# Ky Fan trace minimisation and the missing inverse overlap

The sum of the $N$ lowest eigenvalues of a Hermitian eigenproblem is the minimum of a trace taken over $N$ trial orbitals. For orbitals that are not orthonormal, this trace contains the inverse of their overlap matrix. **The attempt in Section 2 omits that factor, and its answer is wrong.**

## 1. Premises and model

Let $H$ be a Hermitian $n\times n$ Hamiltonian matrix and $S$ the Hermitian, positive definite overlap matrix of the $n$ basis functions. A dagger denotes the conjugate transpose, and $I$ is an identity matrix. The eigenvectors are normalised and ordered so that

$$Hu_k=e_kSu_k,\qquad u_j^\dagger Su_k=\delta_{jk},\qquad e_1\le e_2\le\dots\le e_n. \tag{1}$$

The trial orbitals are the columns $c_1,\dots,c_N$ of an $n\times N$ matrix $C$ of rank $N$, with $1\le N<n$. They define two $N\times N$ matrices,

$$M=C^\dagger SC,\qquad K=C^\dagger HC. \tag{2}$$

Keep the two overlaps apart: $S$ belongs to the basis functions and $M$ to the trial orbitals. For any nonzero vector $x$, full rank gives $Cx\ne0$ and hence $x^\dagger Mx=(Cx)^\dagger S(Cx)>0$. So $M$ is positive definite and has an inverse.

The electrons are independent, and $H$ does not depend on $C$. The state is a Slater determinant in which each trial orbital holds two electrons of opposite spin. The symbols $E$ and $W$ denote energies per spin direction, so total energies are $2E$ and $2W$. We write $E_0=e_1+\dots+e_N$ for the sum of the lowest levels and $\Delta=e_{N+1}-e_N$ for the gap above them.

### The four-site ring

The model is the Hückel ring of cyclobutadiene: four equivalent orbitals, coupling between nearest neighbours, $S=I$ and four electrons. Thus $n=4$ and $N=2$. We take the four orbitals to be dangling bonds at the corners of a square on a model semiconductor surface.

Each site has energy $\alpha$. The coupling is $-(t+d)$ on bonds 1–2 and 3–4 and $-(t-d)$ on bonds 2–3 and 4–1, with $0\le d<t$:

$$H=\begin{pmatrix}\alpha&-(t+d)&0&-(t-d)\\-(t+d)&\alpha&-(t-d)&0\\0&-(t-d)&\alpha&-(t+d)\\-(t-d)&0&-(t+d)&\alpha\end{pmatrix}. \tag{3}$$

The square ring has $d=0$ and the Hückel resonance integral $\beta=-t$. A positive $d$ describes bond alternation. For numbers we put the zero of energy at $\alpha=0$ and use an assumed coupling $t$ = 0.5 eV, with an assumed $d$ = 0.05 eV for the alternating ring. All energies below are those of this model.

Multiplying by $H$ confirms the following eigenvectors for any $d$.

| $k$ | Components of $u_k$ | $e_k$ |
|---|---|---|
| 1 | $\tfrac12(1,1,1,1)$ | $\alpha-2t$ |
| 2 | $\tfrac12(1,1,-1,-1)$ | $\alpha-2d$ |
| 3 | $\tfrac12(1,-1,-1,1)$ | $\alpha+2d$ |
| 4 | $\tfrac12(1,-1,1,-1)$ | $\alpha+2t$ |

It follows that

$$E_0=2\alpha-2t-2d,\qquad \Delta=4d. \tag{4}$$

In the square ring the frontier orbitals $u_2$ and $u_3$ are degenerate, and the pair holds two electrons in all.

## 2. The wrong attempt

**This section is a faulty derivation.** Its aim is the ground-state energy of the square ring, found by varying $C$.

**Step 1.** Normalise each trial orbital, so that $c_j^\dagger Sc_j=1$, and keep the orbitals linearly independent.

**Step 2.** The mean energy of one electron in orbital $c_j$ is then $c_j^\dagger Hc_j=K_{jj}$.

**Step 3.** Add these values and take the sum as the energy per spin:

$$W[C]=\sum_{j=1}^N K_{jj}=\operatorname{tr}(C^\dagger HC)\qquad\text{(wrong as the energy).} \tag{5}$$

**Step 4.** Minimise $W$. By Rayleigh's principle each term is at least $e_1$, so $W\ge2e_1$ for the ring. To approach this bound, use the matrix $C(m)$ with columns

$$c_{1,2}=\sqrt{\frac{1+m}{2}}\;u_1\pm\sqrt{\frac{1-m}{2}}\;u_2,\qquad 0\le m<1, \tag{6}$$

where the upper sign belongs to $c_1$. Both columns are normalised, and their mutual overlap is $m$. At $m=0$ they are the bond orbitals $(1,1,0,0)/\sqrt2$ and $(0,0,1,1)/\sqrt2$. Equation (2) gives

$$M=\begin{pmatrix}1&m\\m&1\end{pmatrix},\qquad K_{11}=K_{22}=\frac{(1+m)e_1+(1-m)e_2}{2},\qquad K_{12}=K_{21}=\frac{(1+m)e_1-(1-m)e_2}{2}. \tag{7}$$

The sum of the diagonal elements is

$$W(m)=e_1+e_2-m\,(e_2-e_1). \tag{8}$$

For the square ring this is $2\alpha-2t-2tm$, which tends to $2e_1=2\alpha-4t$ as $m\to1$.

**Wrong answer.** The total ground-state energy of the square ring is $4\alpha-8t$, or -4.00 eV.

## 3. The symptom

**The energy changes while the state stays the same.** Every $C(m)$ is the matrix with columns $u_1,u_2$ multiplied from the right by a $2\times2$ matrix of determinant $-\sqrt{1-m^2}$. This determinant is nonzero for $m<1$, so all members of the family span the same plane.

Mixing the columns by an invertible matrix multiplies the Slater determinant of each spin by a constant, which drops out on normalisation. All $C(m)$ therefore describe one state and must have one energy. Yet Eq. (8) has the slope $-2t$ in the square ring. The slope is present even at $m=0$, so an orthonormal starting guess does not protect a minimisation of $W$.

**The lowest level is overfilled.** Write $W=\operatorname{tr}(P_WH)$ with $P_W=CC^\dagger$. This is the density matrix per spin that Step 3 implies. The cross terms from the two columns of Eq. (6) cancel, leaving

$$P_W=(1+m)\,u_1u_1^\dagger+(1-m)\,u_2u_2^\dagger. \tag{9}$$

Counting both spins, level 1 holds $2(1+m)$ electrons. For any $m>0$ this exceeds the two that the Pauli principle allows. In the limit $m\to1$ all four electrons sit in $u_1$, and $\det M=1-m^2$ goes to zero as the two columns merge.

Three other checks pass despite the error:

- The electron count is $2\operatorname{tr}P_W=4$ for every $m$.
- Each diagonal element of $P_W$ is $1/2$, so each site carries one electron.
- Shifting the energy zero by $H\to H+\gamma S$ adds $\gamma\operatorname{tr}M=N\gamma$ to $W$, which is the required shift.

To expose the fault, mix the columns without changing their span, normalise them again and re-evaluate the energy. Going from $C(0)$ to $C(m)$ is such a test.

## 4. The faulty line

The fault is Step 3, Eq. (5). The Slater–Condon rule gives the mean value of a one-electron operator as a sum of diagonal elements under the condition that the orbitals are orthonormal, $M=I$. Step 1 fixes the diagonal of $M$ and leaves its off-diagonal elements free. Step 4 then uses that freedom to occupy the same component $u_1$ twice.

An orthonormal basis does not remove the condition: the ring has $S=I$, while Eq. (7) has $M\ne I$ for $m>0$. The factor missing from Eq. (5) is $M^{-1}$.

## 5. The mended derivation

### Orthonormalise within the span

Since $M$ is positive definite, it has a Hermitian inverse square root. The matrix $Q=CM^{-1/2}$ has the same span as $C$ and satisfies $Q^\dagger SQ=I$. The Slater–Condon rule applies to $Q$, and cyclic invariance of the trace gives

$$E[C]=\operatorname{tr}(Q^\dagger HQ)=\operatorname{tr}(M^{-1}K)=\operatorname{tr}\!\left[(C^\dagger SC)^{-1}C^\dagger HC\right]. \tag{10}$$

Now apply the test of Section 3. Replacing $C$ by $CT$, with $T$ invertible, sends $M$ to $T^\dagger MT$ and $K$ to $T^\dagger KT$. The product $M^{-1}K$ becomes $T^{-1}(M^{-1}K)T$, which has the same trace. Hence $E$ is a function of the subspace spanned by the columns.

The mended density matrix is $P=CM^{-1}C^\dagger$. It satisfies $E=\operatorname{tr}(PH)$ and $PSP=P$.

### Express the energy through level weights

Collect the eigenvectors as columns of $U$, so that $U^\dagger SU=I$ and $U^\dagger HU$ is diagonal with entries $e_k$. Expand $Q=UY$, where $Y=U^\dagger SQ$ is an $n\times N$ matrix. Orthonormality of $Q$ becomes $Y^\dagger Y=I$. Equation (10) then reads

$$E=\sum_{k=1}^n e_kw_k,\qquad w_k=(YY^\dagger)_{kk}=u_k^\dagger SPSu_k. \tag{11}$$

The matrix $YY^\dagger$ is Hermitian and equal to its own square, so it is an orthogonal projector. Its diagonal elements lie between 0 and 1, and its trace is $\operatorname{tr}(Y^\dagger Y)=N$. Thus

$$0\le w_k\le1,\qquad \sum_{k=1}^n w_k=N.$$

The upper limit on $w_k$ is the Pauli restriction that Eq. (9) broke. Because the weights add up to $N$, the weight missing from the lowest $N$ levels equals the weight found above them. Call this leaked weight $L$:

$$L=\sum_{k\le N}(1-w_k)=\sum_{k>N}w_k. \tag{12}$$

### Split the excess into non-negative terms

Subtracting $E_0$ from Eq. (11) gives

$$E-E_0=\sum_{k>N}e_kw_k-\sum_{k\le N}e_k(1-w_k).$$

In the first sum write $e_k=e_{N+1}+(e_k-e_{N+1})$, and in the second write $e_k=e_N-(e_N-e_k)$. By Eq. (12) the constant parts combine to $(e_{N+1}-e_N)L$, so

$$E-E_0=\Delta\,L+\sum_{k>N}(e_k-e_{N+1})\,w_k+\sum_{k\le N}(e_N-e_k)(1-w_k). \tag{13}$$

Every term on the right is non-negative, by the ordering of the levels and the limits on $w_k$. Therefore $E-E_0\ge\Delta L\ge0$. The choice $C=U_N$, the matrix of the first $N$ eigenvectors, gives $E=E_0$, so the bound is a minimum.

### Identify the leaked weight with angles

The principal angles $\theta_1,\dots,\theta_N$ between the spans of $C$ and $U_N$ are measured in the inner product defined by $S$. They lie between 0 and $\pi/2$, and their cosines are the singular values of $U_N^\dagger SQ$. This matrix is the upper $N\times N$ block of $Y$.

The squared singular values of a matrix add up to the sum of the squared moduli of its entries. For this block that sum is $w_1+\dots+w_N=N-L$. Hence

$$L=\sum_{j=1}^N\sin^2\theta_j. \tag{14}$$

### Decide uniqueness

If $\Delta>0$, then $E=E_0$ forces $L=0$ in Eq. (13). All principal angles vanish, and the span of $C$ is that of $U_N$.

For the converse, keep $u_1,\dots,u_{N-1}$ and replace $u_N$ by $\cos\chi\,u_N+\sin\chi\,u_{N+1}$, with $0\le\chi\le\pi/2$. This rotated set has $w_N=\cos^2\chi$ and $w_{N+1}=\sin^2\chi$, so $L=\sin^2\chi$ and $E-E_0=\Delta\sin^2\chi$. If $\Delta=0$, each $\chi$ gives a different minimising subspace. If $\Delta>0$, the set attains the bound $\Delta L$, so no larger constant can replace $\Delta$.

> **Ky Fan theorem with the gap bound.** For Hermitian $H$, Hermitian positive definite $S$ and $1\le N<n$,
>
> $$\min_{\operatorname{rank}C=N}\operatorname{tr}\!\left[(C^\dagger SC)^{-1}C^\dagger HC\right]=e_1+\dots+e_N,\qquad E[C]-E_0\ge(e_{N+1}-e_N)\sum_{j=1}^N\sin^2\theta_j. \tag{15}$$
>
> The minimising subspace is unique if and only if $e_{N+1}>e_N$.

Uniqueness concerns the subspace. Even with a gap, every matrix $U_NT$ with invertible $T$ is a minimiser.

### Mend the gradient as well

Vary Eq. (10), using $\delta(M^{-1})=-M^{-1}\,\delta M\,M^{-1}$. The terms containing $\delta C$ are the complex conjugates of those containing $\delta C^\dagger$, so to first order

$$\delta E=2\operatorname{Re}\operatorname{tr}(\delta C^\dagger G),\qquad G=\left(HC-SCM^{-1}K\right)M^{-1}. \tag{16}$$

Multiplying from the left by $C^\dagger$ gives $C^\dagger G=(K-K)M^{-1}=0$. The gradient thus has no component along changes that mix the columns among themselves, and the slope that drove Step 4 is gone.

## 6. The ring, done correctly

For two real, normalised orbitals with overlap $m$ and a real $H$, inverting the $2\times2$ matrix $M$ turns Eq. (10) into

$$E=\frac{K_{11}+K_{22}-2mK_{12}}{1-m^2}. \tag{17}$$

With Eq. (7) the numerator is $(1-m^2)(e_1+e_2)$. Hence $E=e_1+e_2$ for every $m$. The total ground-state energy of the square ring is $4\alpha-4t$, or -2.00 eV.

For the square ring, $\Delta=0$ and Eq. (13) reduces to

$$E-E_0=2t\,(1-w_1)+2t\,w_4.$$

A plane is therefore a minimiser when it contains $u_1$ and is orthogonal to $u_4$. Its second direction can be any combination of the frontier pair. In the rotated set, $\chi=0$ spans the bond orbitals on 1–2 and 3–4, while $\chi=\pi/2$ spans those on 2–3 and 4–1. These two planes have the same energy although one principal angle between them is a right angle. At zero gap, a converged energy does not fix the density matrix.

Bond alternation opens the gap $\Delta$ = 0.20 eV and selects the plane of $u_1$ and $u_2$. Equation (15) then converts an energy tolerance into a tolerance on the subspace. An excess $E-E_0$ of at most 1 meV implies $L\le$ 0.0050, so no principal angle exceeds 4.1 degrees.

## 7. The size of the error

### The right subspace with the wrong energy

For the family $C(m)$, Eqs. (8) and (17) give the error in the total energy as

$$2W-2E=-2m\,(e_2-e_1)=-4(t-d)\,m. \tag{18}$$

The error is of first order in the overlap. In the square ring the binding energy relative to four uncoupled sites is $4t$, so the relative error in the binding energy equals $m$.

| Overlap $m$ | Wrong $2W$ (eV) | Correct $2E$ (eV) | Error (eV) | Electrons in $u_1$ from Eq. (9) |
|---|---|---|---|---|
| 0.01 | -2.02 | -2.00 | -0.02 | 2.02 |
| 0.1 | -2.20 | -2.00 | -0.20 | 2.20 |
| 0.5 | -3.00 | -2.00 | -1.00 | 3.00 |
| 0.9 | -3.80 | -2.00 | -1.80 | 3.80 |
| $m\to1$ | -4.00 | -2.00 | -2.00 | 4 |

The wrong answer of Section 2 doubles the binding energy. To keep the error of $2W$ within 1 meV along this family, the overlap must not exceed 5.0 × 10⁻⁴.

The slip also changes the response to a distortion. At fixed $m$, the derivative of the total energy with respect to $d$ is $-4$ for $2E$ and $-4(1-m)$ for $2W$. The assumed bond alternation lowers the correct electronic energy by 0.20 eV. In the limit $m\to1$ the wrong functional predicts no lowering at all.

The total energy of the family $C(m)$ is plotted against the overlap $m$ for the square ring and for the ring with $d$ = 0.05 eV, both with $\alpha=0$ and $t$ = 0.5 eV. The correct energies $2E$ are horizontal lines 0.20 eV apart, because the state does not change with $m$. The wrong energies $2W$ agree with them only at $m=0$, then fall linearly and approach the same value, -4.00 eV, as $m\to1$.

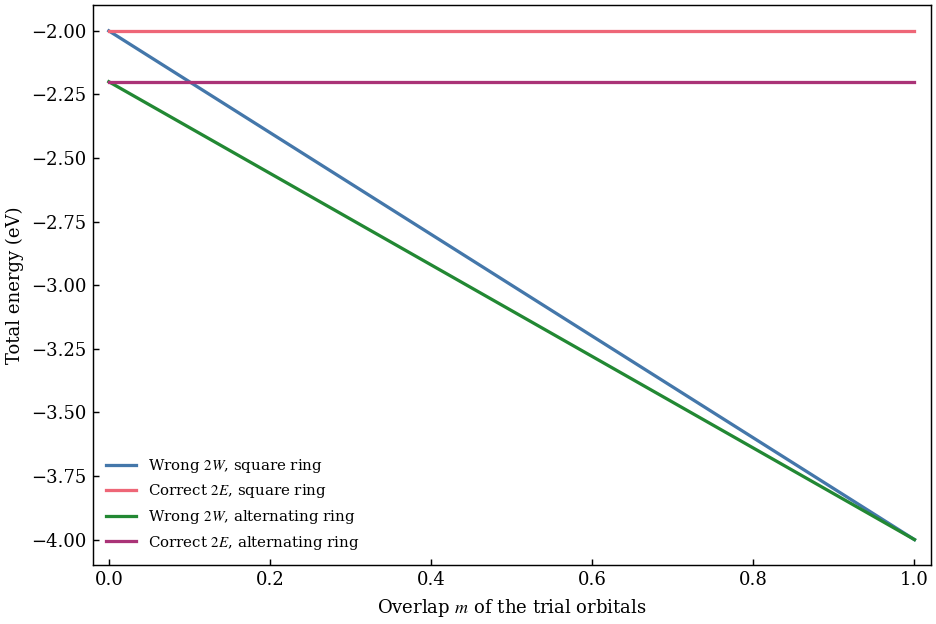

### The wrong subspace with the right energy

Now take bond orbitals on the adjacent bonds 1–2 and 2–3, namely $(1,1,0,0)/\sqrt2$ and $(0,1,1,0)/\sqrt2$. Their overlap is $1/2$, and Eq. (3) gives

$$K_{11}=\alpha-t-d,\qquad K_{22}=\alpha-t+d,\qquad K_{12}=\frac{\alpha}{2}-t.$$

Equations (5) and (17) yield

$$W=2\alpha-2t,\qquad E=2\alpha-\frac{4t}{3}.$$

In the square ring, $W$ equals $E_0$, so the wrong functional reports the ground-state energy for these orbitals. Their true total energy lies higher by $4t/3$, or 0.667 eV. Equation (11) shows why: the weights are $w_1=w_2=w_3=2/3$ and $w_4=0$, so a third of the lowest level is empty.

In the alternating ring the same weights give $L=2/3$ and the bound $\Delta L=8d/3$. The true excess, $2t/3+2d$, obeys this bound because $d<t$. The apparent excess $W-E_0=2d$ violates it. The table compares three trial sets in the alternating ring, with energies per spin.

| Trial orbitals | $L$ | Bound $\Delta L$ (eV) | Correct $E-E_0$ (eV) | Wrong $W-E_0$ (eV) |
|---|---|---|---|---|
| $C(m)$ with $m$ = 0.5 | 0 | 0 | 0 | -0.450 |
| Adjacent bonds 1–2 and 2–3 | $2/3$ | 0.133 | 0.433 | 0.100 |
| Opposite bonds 2–3 and 4–1 | 1 | 0.200 | 0.200 | 0.200 |

The correct excess satisfies Eq. (15) in all three rows. The wrong one falls below the bound in the first two rows, where the orbitals overlap. In the last row $M=I$, so omitting $M^{-1}$ changes nothing and $W=E$.